\section*{Charge noise on a dust grain: what the straight lines leave out}

A negatively charged grain in a silane--hydrogen discharge gains electrons and positive ions one at a time. Its charge number $Z$ therefore jumps up and down around a steady value. The linear-noise formula for the variance of $Z$ replaces the two charging rates by straight lines. This guide locates that replacement, removes it, and evaluates the first correction for an amorphous silicon grain of diameter 200 nm.

\subsection*{1. The charging model}

The grain is a sphere of radius $a$ carrying charge $-Ze$. Temperatures $T_e$ and $T_i$ are in energy units, and
\begin{equation}
W=\frac{Ze^2}{4\pi\varepsilon_0 a}
\end{equation}
is the potential energy of an electron at the surface, counted positive. The premises are Maxwellian electrons and singly charged ions, orbit-limited collection without collisions near the grain, fixed plasma densities $n_e$ and $n_i$, capture of every arriving charge, and no electron emission. The capture rates are then
\begin{equation}
b(Z)=\pi a^2 n_e\sqrt{\frac{8T_e}{\pi m_e}}\;e^{-W/T_e},\qquad
d(Z)=\pi a^2 n_i\sqrt{\frac{8T_i}{\pi m_i}}\left(1+\frac{W}{T_i}\right).
\end{equation}
An electron raises $Z$ by one at rate $b$; an ion lowers it by one at rate $d$. The model is confined to $Z\ge 0$ by switching off ion capture at $Z=0$.

Let $Z_0$ be the root of $b=d$, not necessarily an integer. From here on $W$ denotes its value at $Z_0$. Define
\begin{equation}
\Omega=\frac{4\pi\varepsilon_0 aT_e}{e^2},\qquad w=\frac{W}{T_e},\qquad g=\frac{T_i+W}{T_e},\qquad s=\frac{g}{1+g}.
\end{equation}
Thus $Z_0=\Omega w$, and $\Omega$ is the number of electrons that changes the surface energy by $T_e$.

\textbf{Predict.} Write $x=Z-Z_0$ and divide both rates by their common value at $Z_0$. Which of the two is curved?

\textbf{Check.} The scaled rates are
\begin{equation}
b(x)=e^{-x/\Omega},\qquad d(x)=1+\frac{x}{g\Omega}.
\end{equation}
The ion rate is already a straight line. All the curvature belongs to the electrons.

\subsection*{2. Where the assumption enters}

In the steady state no net probability flows between neighbouring charge numbers, because the ladder of states ends at $Z=0$:
\begin{equation}
b(x)\,P(x)=d(x+1)\,P(x+1).
\end{equation}
Multiply by $F(x+1)$, with $F$ any polynomial, and sum over all states:
\begin{equation}
\langle b(x)\,F(x+1)\rangle=\langle d(x)\,F(x)\rangle .
\end{equation}
Using the straight-line $d$ at $Z=0$ as well adds a term proportional to $P$ at $Z=0$. Below $Z_0/2$ each step down multiplies $P$ by at most $e^{-w/2}$, and the number of such steps grows in proportion to $\Omega$. The extra term is therefore exponentially small in $\Omega$ and contributes to no power of $1/\Omega$.

\textbf{Predict.} Choose $F=x$, keep $b\approx 1-x/\Omega$, and set $\langle b\rangle\approx1$. What is the variance?

\textbf{Check.} The terms in $\langle x\rangle$ cancel, leaving
\begin{equation}
1-\frac{\langle x^2\rangle}{\Omega}=\frac{\langle x^2\rangle}{g\Omega}
\quad\Longrightarrow\quad
\langle x^2\rangle=\Omega s=\frac{4\pi\varepsilon_0a}{e^2}\,\frac{T_e(T_i+W)}{T_e+T_i+W}.
\end{equation}
This is the linear-noise variance. The assumption entered twice: the electron rate was replaced by its tangent, and the mean capture rate, which sets the strength of the noise, was replaced by its value at $Z_0$. At fixed temperatures, ion mass and density ratio, $W$ does not depend on $a$. The variance then grows as $a$, the mean charge grows as $a$, and the relative fluctuation scales as $a^{-1/2}$.

\subsection*{3. Restoring the curvature}

Now keep
\begin{equation}
b=1-\frac{x}{\Omega}+\frac{x^2}{2\Omega^2}-\frac{x^3}{6\Omega^3}+\dots
\end{equation}
and write $m_k=\langle x^k\rangle$. Before truncating, we need the size of each moment. The zero-flow condition gives
\begin{equation}
\ln\frac{P(x+1)}{P(x)}=-\frac{x}{\Omega}-\ln\!\left(1+\frac{x+1}{g\Omega}\right).
\end{equation}
With $x=\sqrt{\Omega}\,y$, summing these steps gives $\ln P=-y^2/(2s)$ plus a constant, plus terms of order $\Omega^{-1/2}$ that are odd in $y$, plus terms of order $\Omega^{-1}$. Hence $m_2$ is of order $\Omega$, $m_4=3s^2\Omega^2$ to leading order, and the odd moments $m_1,m_3,m_5$ are of order $1,\Omega,\Omega^2$.

\textbf{Predict.} The electron rate is convex. Does the mean charge number lie above or below $Z_0$?

\textbf{Check.} Take $F=1$, so that $\langle b\rangle=\langle d\rangle$. At order $1/\Omega$,
\begin{equation}
-m_1+\frac{m_2}{2\Omega}=\frac{m_1}{g}
\quad\Longrightarrow\quad
m_1=\frac{s^2}{2},
\end{equation}
where $1+1/g=1/s$ was used. The mean lies above $Z_0$: fluctuations raise the average electron rate at a given mean charge.

The third moment follows from $F=x^2$. Its leading terms are
\begin{equation}
\frac{m_3}{s\Omega}=\frac{m_4}{2\Omega^2}+2m_1-\frac{2m_2}{\Omega}+1
=1-2s+\frac{5s^2}{2}.
\end{equation}

\textbf{Predict.} Return to $F=x$. Which moments enter one order beyond the linear result?

\textbf{Check.} Use $\langle b\rangle=\langle d\rangle=1+m_1/(g\Omega)$ for the noise strength. Then
\begin{equation}
\frac{m_2}{s\Omega}=1+\frac{m_1}{g\Omega}+\frac{m_3}{2\Omega^2}-\frac{m_4}{6\Omega^3}+O(\Omega^{-2}).
\end{equation}
The first correction comes from the noise strength; the other two come from the curvature and the third derivative of the electron rate. With $1/g=(1-s)/s$, substitution gives
\begin{equation}
m_2=\Omega s+s^2\left(1-2s+\frac{5s^2}{4}\right)+O(\Omega^{-1}).
\end{equation}

One step remains. These moments are measured from $Z_0$, whereas a variance is measured from the mean. Subtract $m_1^2=s^4/4$:
\begin{equation}
\boxed{\;\mathrm{Var}(Z)=\Omega s+s^2(1-s)^2+O(\Omega^{-1})\;}
\end{equation}
In the original quantities the correction is
\begin{equation}
\Delta=\left[\frac{T_e(T_i+W)}{(T_e+T_i+W)^2}\right]^2 .
\end{equation}

\textbf{Predict.} How does $\Delta$ change when the grain radius is halved with the plasma held fixed?

\textbf{Check.} It does not change, because $W$ is fixed by the plasma and $\Delta$ contains no radius. Since $s(1-s)\le 1/4$, it is at most $1/16$. The linear variance is halved, so the fractional correction
\begin{equation}
\frac{\Delta}{\Omega s}=\frac{s(1-s)^2}{\Omega}
\end{equation}
doubles.

\subsection*{4. The silicon grain}

For the warm, hydrogen-diluted discharge take a model plasma with assumed electron temperature 2 eV, assumed ion temperature 500 K, and assumed density ratio $n_e/n_i=$ 0.5. The ions are assumed to be H$_3^+$, of mass 3.024 amu. The steady state obeys
\begin{equation}
\frac{n_e}{n_i}\sqrt{\frac{T_e m_i}{T_i m_e}}\;e^{-w}=1+\frac{T_e}{T_i}\,w .
\end{equation}
Its root is $w=$ 1.37, so $W=$ 2.73 eV and $s=$ 0.581. Under the stated premises, the grain enters through its radius alone.

To test the expansion, return to the zero-flow condition without expanding it. Its solution is
\begin{equation}
P(Z)\propto\frac{\exp\!\left[-\dfrac{Z(Z-1)}{2\Omega}+Z\left(\dfrac{Z_0}{\Omega}+\ln(Z_0+q)\right)\right]}{\Gamma(Z+q+1)},\qquad q=\frac{\Omega T_i}{T_e}.
\end{equation}
Dividing $P(Z+1)$ by $P(Z)$ recovers the ratio of the two rates. Direct numerical summation gives a variance free of both linear-noise replacements. The table also includes a smaller grain in the same model plasma.

\begin{center}
\begin{tabular}{lcc}
\hline
Grain diameter (nm) & 200 & 20\\
\hline
$\Omega$ & 139 & 13.9\\
$Z_0$ & 190 & 19.0\\
Linear variance $\Omega s$ & 80.745 & 8.074\\
Variance from the sum & 80.804 & 8.134\\
Sum minus linear variance & 0.0593 & 0.0594\\
Derived correction $\Delta$ & 0.0592 & 0.0592\\
$\Delta/(\Omega s)$ in percent & 0.073 & 0.734\\
\hline
\end{tabular}
\end{center}

For the larger grain, the correction adds 0.0592 to a variance of 80.745, or 0.073\%. Within this model, dropping the linear-noise assumption changes the variance of the 200 nm grain by less than one part in a thousand.

Halving the grain radius with the plasma held fixed, the last prediction of Section 3, is illustrated by plotting the linear variance and the excess of the summed variance over it against grain diameter, for H$_3^+$ ions with $T_e=$ 2 eV, $T_i$ corresponding to 500 K, and $n_e/n_i=$ 0.5. The linear variance falls in proportion to the diameter, while the excess stays close to the constant $\Delta$. The narrowing gap between them towards small grains is the growth of the fractional correction.

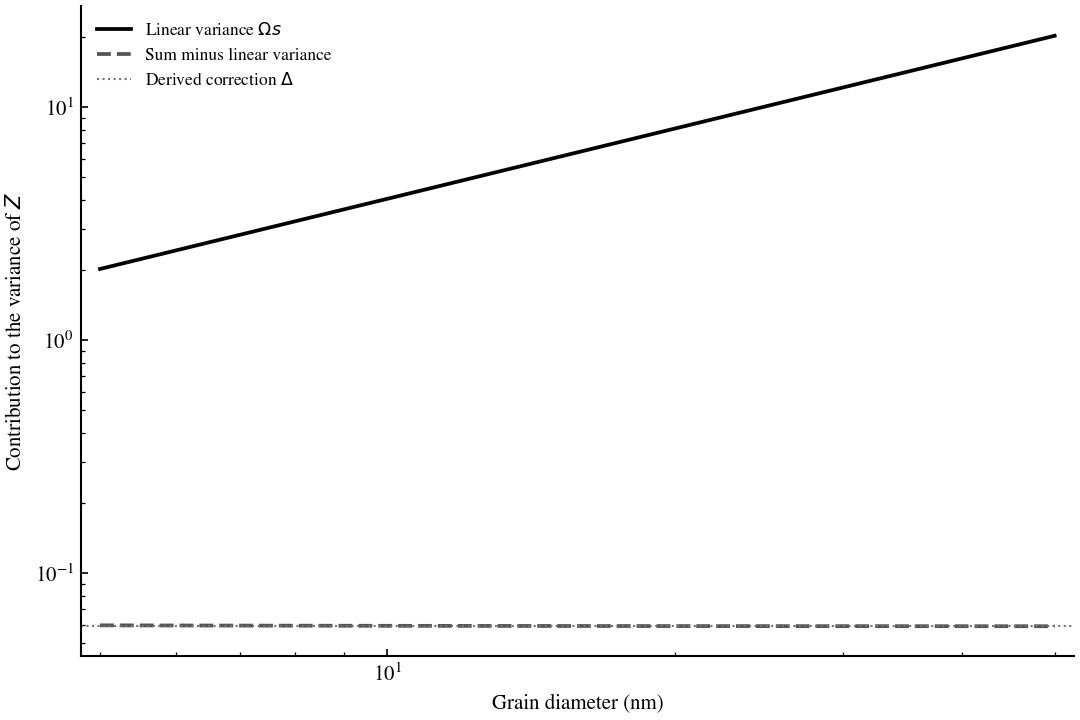

\subsection*{5. What happens to the relative fluctuation?}

\textbf{Predict.} The variance rises. Must the standard deviation divided by the mean rise too?

\textbf{Check.} No: the mean rises as well. Expanding the square root of the variance and the reciprocal of the mean gives
\begin{equation}
\frac{\sqrt{\mathrm{Var}(Z)}}{\langle Z\rangle}
=\frac{1}{w}\sqrt{\frac{s}{\Omega}}
\left[1+\frac{1}{2\Omega}\left(s(1-s)^2-\frac{s^2}{w}\right)+O(\Omega^{-2})\right].
\end{equation}
Because $w<g$, we have $w(1-s)^2<g(1-s)^2=s(1-s)<s$. The bracketed correction is therefore negative: the shift of the mean outweighs the extra variance. For the larger grain it changes the relative fluctuation by -0.052\%. The $a^{-1/2}$ law acquires a factor $1-\ell/a$, where the length $\ell$ is fixed by the plasma and equals 0.0523 nm here.

\textbf{Last question.} For a given $\Omega$, which value of $s$ makes the fractional variance correction largest?

\textbf{Answer.} The derivative of $s(1-s)^2$ is $(1-s)(1-3s)$, so the maximum lies at $s=1/3$ and
\begin{equation}
\frac{\Delta}{\Omega s}\le\frac{4}{27\,\Omega}.
\end{equation}
For the larger grain this bound is 0.107\%, whatever the values of $T_i$, ion mass and density ratio, provided $T_e$ and the charging premises stay the same.